# Appendix: Cell sigma required by array yield

The yield target of a memory array fixes how many standard deviations must separate the mean margin of a cell from failure. This appendix derives that number, $\beta$, and its closed form for large arrays.

## Premises and conventions

1. The array has $N$ cells and no repair. It is good if and only if every cell works.
2. Cells fail independently, each with the same probability $p$.
3. A cell is described by one margin $M$, and it fails when $M<0$. The margin is Gaussian with mean $\mu>0$ and standard deviation $\sigma$, including in the tail below zero.

The standard normal density and its upper tail are

$$\varphi(t)=\frac{e^{-t^2/2}}{\sqrt{2\pi}},\qquad Q(\beta)=\int_\beta^\infty\varphi(t)\,dt=\Phi(-\beta),$$

where $\Phi$ is the standard normal distribution function. All logarithms are natural. The target yield $Y$ lies between 0 and 1, and

$$\lambda=-\ln Y,\qquad u=\frac{\lambda}{N},\qquad L=\ln\frac{N}{-\ln Y}=-\ln u .$$

It is assumed that $u<1/2$.

## Step 1: from yield to cell failure probability

By premises 1 and 2 the yield is $(1-p)^N$. Setting it equal to $Y$ gives the permitted failure probability

$$p_Y=1-Y^{1/N}=1-e^{-u}. \tag{1}$$

For $u>0$ the exponential satisfies $u-u^2/2<1-e^{-u}<u$. Hence

$$u\left(1-\frac u2\right)<p_Y<u, \tag{2}$$

and $p_Y$ is replaced by $u$ to leading order in $u$.

By premise 3, $(M-\mu)/\sigma$ is a standard normal variable, so

$$p=P(M<0)=\Phi(-\mu/\sigma)=Q(\mu/\sigma).$$

The function $Q$ falls continuously and strictly from $1/2$ at zero to 0 at infinity. There is therefore one positive $\beta$ with

$$N\,\Phi(-\beta)=-\ln Y,\qquad\text{that is,}\qquad -\ln Q(\beta)=L. \tag{3}$$

The design condition is $\mu/\sigma\ge\beta$, or $\sigma\le\mu/\beta$, up to the replacement of $p_Y$ by $u$. Step 2 bounds the effect of that replacement on $\beta$.

## Step 2: bounds on the Gaussian tail

Write $\varphi(t)=[t\varphi(t)]/t$. Since $t\varphi(t)=-\varphi'(t)$, integration by parts gives

$$Q(\beta)=\frac{\varphi(\beta)}{\beta}-\int_\beta^\infty\frac{\varphi(t)}{t^2}\,dt. \tag{4}$$

The last integral is positive, and it is smaller than $Q(\beta)/\beta^2$ because $t>\beta$ inside the range. Therefore

$$Q(\beta)<\frac{\varphi(\beta)}{\beta}<Q(\beta)\left(1+\frac1{\beta^2}\right). \tag{5}$$

Define $\delta=\ln[\varphi(\beta)/(\beta Q(\beta))]$. Then (5) and $\ln(1+z)<z$ for $z>0$ give

$$0<\delta<\frac1{\beta^2}. \tag{6}$$

The same bounds control the sensitivity of $\beta$. Differentiating (3) gives $dL/d\beta=\varphi(\beta)/Q(\beta)$, so

$$\frac{d\beta}{dL}=\frac{Q(\beta)}{\varphi(\beta)}<\frac1\beta. \tag{7}$$

Two consequences follow.

- **Replacing $p_Y$ by $u$.** Let $\beta_Y$ solve $Q(\beta_Y)=p_Y$. By (2), $-\ln p_Y$ exceeds $L$ by less than $-\ln(1-u/2)$. With $v=u/2<1/2$, one has $-\ln(1-v)<v/(1-v)<2v=u$. Integrating (7) over this interval gives $0<\beta_Y-\beta<u/\beta$.
- **Doubling the array.** At fixed $Y$, doubling $N$ adds $\ln2$ to $L$ and raises $\beta$ by less than $\ln2/\beta$.

## Step 3: solving for the required sigma

By the definition of $\delta$, $Q(\beta)=e^{-\delta}\varphi(\beta)/\beta$. Taking the logarithm and using (3),

$$L=\frac{\beta^2}{2}+\ln\beta+\frac12\ln(2\pi)+\delta .$$

Multiplying by 2 and writing $x=\beta^2$ gives

$$x=2L-\ln(2\pi x)-2\delta. \tag{8}$$

Now let $L\to\infty$. Then $Q(\beta)\to0$, so $x\to\infty$. Dividing (8) by $x$ and rearranging,

$$\frac{2L}{x}=1+\frac{\ln(2\pi x)+2\delta}{x}\longrightarrow1. \tag{9}$$

Since $\ln(2\pi x)=\ln(4\pi L)-\ln(2L/x)$, equation (8) becomes

$$x=2L-\ln(4\pi L)+\ln\frac{2L}{x}-2\delta. \tag{10}$$

The last two terms tend to zero by (9) and (6). This proves the result

$$\boxed{\;\beta^2=2L-\ln(4\pi L)+o(1),\qquad L=\ln\frac{N}{-\ln Y}\;} \tag{11}$$

The remainder can also be bounded at finite $L$. For $2\pi x>1$, (9) gives $2L/x>1$. Applying $\ln(1+z)<z$ to (9), and then (6), yields

$$-\frac{2}{x}<x-\bigl[2L-\ln(4\pi L)\bigr]<\frac{\ln(2\pi x)+2/x}{x}. \tag{12}$$

## Step 4: the next term

Let $\ell=\ln(4\pi L)$. By (12), $2L-x=\ell+O(\ell/L)$, so

$$\ln\frac{2L}{x}=-\ln\left(1-\frac{2L-x}{2L}\right)=\frac{\ell}{2L}+O\left(\frac{\ell^2}{L^2}\right).$$

For $\delta$, a second integration by parts gives

$$\int_\beta^\infty\frac{\varphi(t)}{t^2}\,dt=\frac{\varphi(\beta)}{\beta^3}-3\int_\beta^\infty\frac{\varphi(t)}{t^4}\,dt. \tag{13}$$

The integral on the right lies between 0 and $Q(\beta)/\beta^4<\varphi(\beta)/\beta^5$. Inserting (13) in (4) therefore gives

$$\frac{\beta Q(\beta)}{\varphi(\beta)}=1-\frac1x+O\left(\frac1{x^2}\right),\qquad \delta=\frac1x+O\left(\frac1{x^2}\right)=\frac1{2L}+O\left(\frac{\ell}{L^2}\right).$$

Substitution in (10) yields

$$\beta^2=2L-\ell+\frac{\ell-2}{2L}+O\left(\frac{\ell^2}{L^2}\right). \tag{14}$$

The added term is positive when $\ell>2$. For sufficiently large $L$ the leading formula thus lies below the solution of (3), and a design based on it allows slightly too large a $\sigma$.

$N$, the number of cells, is varied at a fixed yield of 99.9 percent, and the curves show how far $\beta$ from (11) and from (14), each without its remainder, lies below the numerical root of (3). Both shortfalls shrink as the array grows, and the next term reduces the shortfall by more than a factor of ten over the whole range shown.

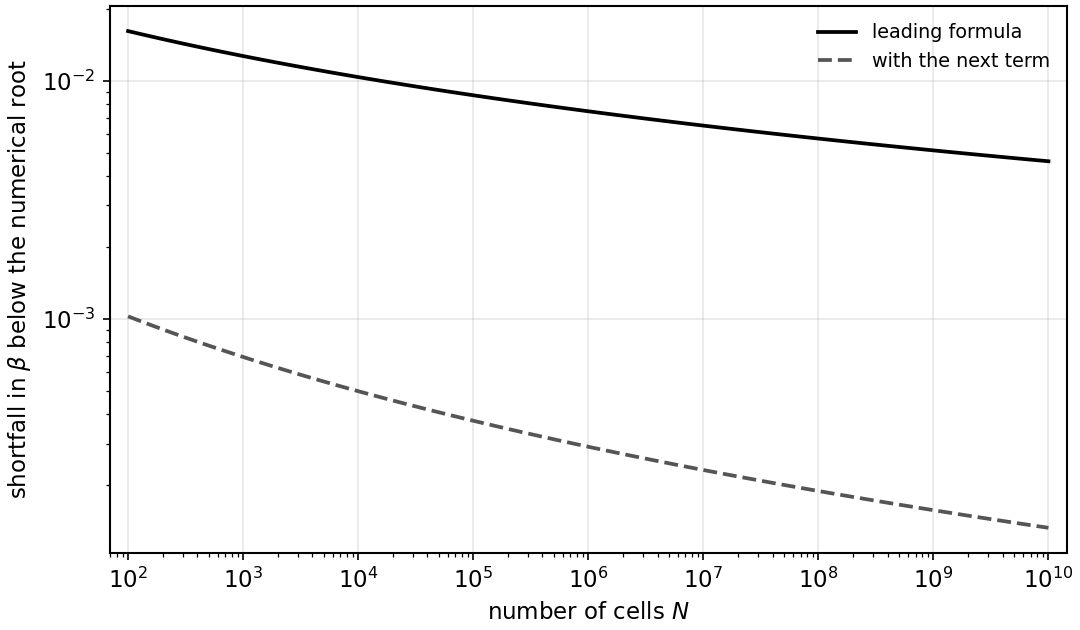

## Illustration: a 1 Mb microcontroller SRAM

Take 1 Mb as $2^{20}$ bits with one cell per bit, so $N=$ 1048576, and require a yield of 99.9 percent without repair. The permitted failure probability per cell is $u=$ 9.54 × 10⁻¹⁰, and $L=$ 20.770. The required ratio $\mu/\sigma$ is then:

| Method | $\beta$ |
|---|---|
| Leading formula (11), without its remainder | 5.9980 |
| With the next term, (14) without its remainder | 6.0051 |
| Numerical root of (3) | 6.0054 |

The bound $u/\beta$ on the shift caused by replacing $p_Y$ by $u$ is 1.6 × 10⁻¹⁰.

For a model cell with an assumed mean margin $\mu=$ 120 mV, the numerical root permits a standard deviation of at most

$$\sigma_{\max}=\frac{\mu}{\beta}=\text{19.98 mV}.$$

If $\mu/\sigma$ were set to the leading-formula value instead, the array yield would be 99.895 percent, below the target. Under the stated premises, the cell therefore needs a mean margin of 6.005 standard deviations to meet the array target.